The driven parabolic well: one moving Gaussian and the Husimi solution

Model and conventions

An electron of charge −e and constant effective mass m moves along the growth axis x of a model parabolic AlGaAs quantum well. We take the parabola to extend over all x, drop the free motion in the plane, and include neither scattering nor other electrons. A classical, spatially uniform far-infrared field −ℰ cos Ωt points along x. The Hamiltonian is

H = H₀ − F(t)x,   H₀ = −(ħ²/2m)∂²/∂x² + mω²x²/2,   (1)

with F(t) = F₀ cos Ωt and F₀ = eℰ > 0. The real, normalised eigenfunctions φₙ of H₀ have energies Eₙ = ħω(n + ½). In terms of the length ℓ = √(ħ/mω), the ground state is φ₀(x) = (πℓ²)^(−1/4) exp(−x²/2ℓ²), and the nonzero matrix elements of x are ⟨n+1|x|n⟩ = ⟨n|x|n+1⟩ = ℓ√((n+1)/2).

Let T = 2π/Ω, and let U be the propagator from t = 0 to t = T. A Floquet state is a normalisable solution with ψ(x, t + T) = exp(−iεT/ħ) ψ(x, t). At t = 0 it is an eigenfunction of U, and its quasi-energy ε is defined modulo ħΩ.

One moving basis function

Since x connects every level to the next, no finite set of the φₙ is closed under H. We therefore take a single basis function and let it move:

ψ = φ₀(y) exp(iθ/ħ),   y = x − ξ(t),   θ = P(t)y + S(t).   (2)

The three real parameters are the centre ξ, the mean momentum P and the phase S/ħ. Dots denote time derivatives and a prime denotes d/dy. At fixed x we have ∂y/∂t = −ξ̇, so that

iħ ∂ψ/∂t = [−iħξ̇φ₀′ − (Ṗy − Pξ̇ + Ṡ)φ₀] exp(iθ/ħ).

In Hψ we put x = y + ξ and use the eigenvalue equation −(ħ²/2m)φ₀″ + mω²y²φ₀/2 = E₀φ₀. The difference of the two sides of the Schrödinger equation is then

(H − iħ ∂/∂t)ψ = exp(iθ/ħ) {iħ(ξ̇ − P/m)φ₀′ + (Ṗ + mω²ξ − F)yφ₀ + (Ṡ + E₀ − Pξ̇ + P²/2m + mω²ξ²/2 − Fξ)φ₀}.   (3)

The first term in the braces is imaginary. The other two are real and linearly independent functions of y. Hence (2) is a solution if and only if all three coefficients vanish:

P = mξ̇,   mξ̈ + mω²ξ = F(t),   Ṡ = L − E₀,   (4)

where

L = mξ̇²/2 − mω²ξ²/2 + Fξ.

The centre follows a classical forced path, and S is the classical action along that path minus E₀t.

For Ω ≠ ω, a path of period T is

ξ = A cos Ωt,   A = F₀/[m(ω² − Ω²)].   (5)

On it the Lagrangian is L = F₀A/4 + (mA²/4)(ω² − 3Ω²) cos 2Ωt, and therefore

∫₀ᵗ L dt′ = F₀At/4 + (mA²/4)(ω² − 3Ω²)(sin Ωt cos Ωt)/Ω.   (6)

After one period ξ, P and the last term in (6) return to their initial values, while S has changed by (F₀A/4 − E₀)T. The Gaussian is thus a Floquet state with

ε₀ = ħω/2 + Δ,   Δ = −F₀A/4 = −F₀²/[4m(ω² − Ω²)].   (7)

The shift Δ is minus the period average of L. For Ω < ω the packet moves in phase with the force and Δ is negative. For Ω > ω it moves in antiphase and Δ is positive.

Comparison with the general statement

The derivation of (3) used the eigenvalue equation of φ₀, but neither its Gaussian shape nor the cosine form of the force. It remains valid when φ₀ and E₀ are replaced by φₙ and Eₙ. For any continuous F(t) and any solution ξ(t) of the classical equation in (4), we obtain Husimi's wave functions

ψₙ(x, t) = φₙ(x − ξ) exp{(i/ħ)[mξ̇(x − ξ) + ∫₀ᵗ L dt′ − Eₙt]}.   (8)

At each instant they arise from the φₙ by a common translation and multiplication by phase factors, so they form a complete orthonormal set. With the path (5) each of them is a Floquet state, and

εₙ = ħω(n + ½) − F₀²/[4m(ω² − Ω²)]   (mod ħΩ).   (9)

For Ω ≠ ω the operator U therefore has a complete set of normalisable eigenfunctions: its spectrum is pure point. The single Gaussian already supplies the path, the action and the shift of every level. Because Δ is independent of n, the spacing εₙ₊₁ − εₙ stays ħω, modulo ħΩ, at any field strength.

Resonance

At Ω = ω the path that starts from rest at the origin is

ξ = F₀t sin(ωt)/(2mω).   (10)

Every other path differs from it by a bounded free oscillation. No path is periodic, so no Gaussian of the form (2) is a Floquet state. The complete set (8) lets us extend this conclusion to all states.

At t = T the path (10) has ξ = 0 and momentum p₁ = F₀T/2. Integrating the kinetic term by parts and using the equation of motion gives

∫₀ᵀ L dt = ½ ∫₀ᵀ Fξ dt = −F₀²T/(16mω²),

since the boundary term mξξ̇/2 vanishes at both ends. Moreover, exp(−iEₙT/ħ) = −1 for every n. By (8), one period multiplies every φₙ by the same function of x, so U is that multiplication:

U = −exp{(i/ħ)[p₁x − F₀²T/(16mω²)]}.   (11)

An eigenfunction of (11) must vanish except at the isolated points where this function equals the eigenvalue, and so it cannot be normalised to one. The point spectrum is lost. Writing U = exp[−iε(x)T/ħ] gives the continuum

ε(x) = ħω/2 + F₀²/(16mω²) − F₀x/2   (mod ħω),

which covers the whole quasi-energy zone.

Each period adds the momentum p₁. Starting from φ₀, the electron has after j periods gained the energy (jp₁)²/2m = j²νħω, where

ν = p₁²/(2mħω) = π²F₀²/(2mħω³).

The probability of finding it in the ground state is then

|∫ φ₀² exp(ijp₁x/ħ) dx|² = exp(−j²ν).   (12)

Numbers

For the model well we assume m = 0.07 mₑ, with mₑ the free-electron mass, and ħω = 10 meV. These give ℓ = 10.4 nm. A field amplitude ℰ = 2000 V/cm corresponds to the dimensionless coupling F₀ℓ/ħω = 0.209.

At ħΩ = 7 meV (1.69 THz), equations (5) and (7) give A = 4.27 nm and Δ = −0.213 meV. At ħΩ = 13 meV they give A = −3.16 nm and Δ = 0.158 meV. At resonance the period is T = 0.414 ps and ν = 0.215. The ground-state probability (12) falls to 0.807 after one period and to 0.145 after three.

Fixed levels against the moving Gaussian

Equation (9) can be tested without the classical path. Inserting ψ = exp(−iεt/ħ) Σ c(n, k) φₙ(x) exp(ikΩt), summed over n and all integers k, into the Schrödinger equation gives

(Eₙ + kħΩ) c(n, k) − (F₀/2) Σₙ′ ⟨n|x|n′⟩ [c(n′, k − 1) + c(n′, k + 1)] = ε c(n, k).   (13)

We keep the lowest N levels and the harmonics |k| ≤ 5, diagonalise the resulting matrix of 11N rows at ħΩ = 7 meV, and take the eigenvalues nearest to E₀ and E₁.

Basis | ε₀ − E₀ (meV) | ε₁ − E₁ (meV)
2 fixed levels | −0.1997 | 0.1997
3 fixed levels | −0.2129 | −0.1754
6 fixed levels | −0.2134 | −0.2134
Closed form (9) | −0.2134 | −0.2134

Six fixed levels reproduce both shifts to one part in 10⁴. Two levels give the upper shift with the wrong sign, as second-order perturbation theory applied to (13) explains. The level above n contributes

(F₀²/4)(n + 1)(ℓ²/2) [1/(ħΩ − ħω) − 1/(ħΩ + ħω)] = (n + 1)Δ,

and the level below contributes −nΔ in the same way. A two-level basis deprives n = 1 of its upper neighbour and leaves it, at this order, with −Δ. With both neighbours present the contributions add to Δ. This is the full shift in (9), so in the untruncated oscillator the corrections to the quasi-energies beyond second order in F₀ vanish.

The shifts ε₁ − E₁ from two and three fixed levels are compared with the closed form (9) as the field amplitude ℰ grows, at ħω = 10 meV and ħΩ = 7 meV. With two levels the shift is upward, whereas the exact shift Δ is downward and proportional to ℰ². Three levels follow Δ at weak fields but give too small a downward shift at stronger ones, where the truncation introduces terms beyond second order.

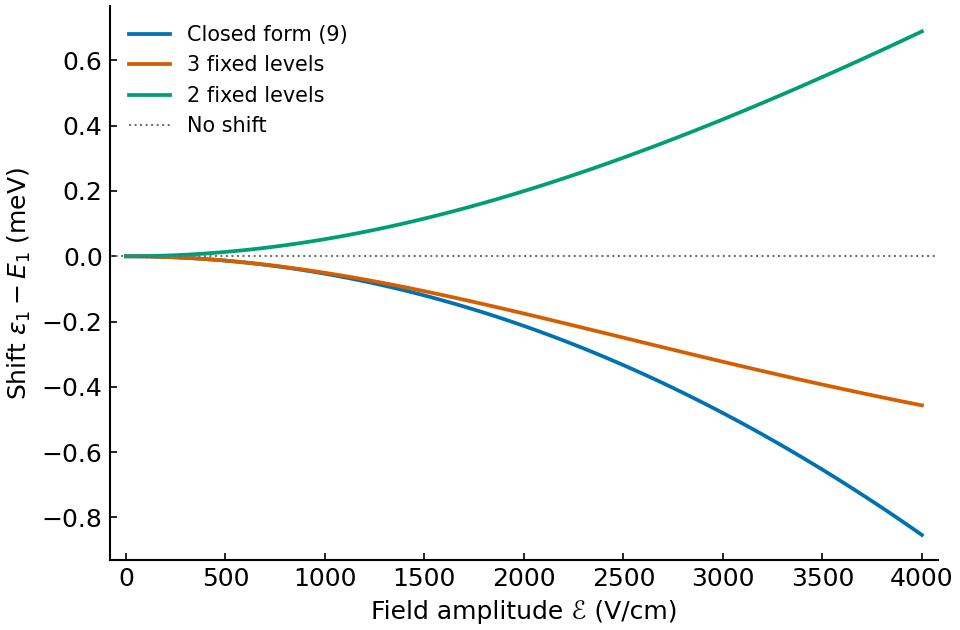

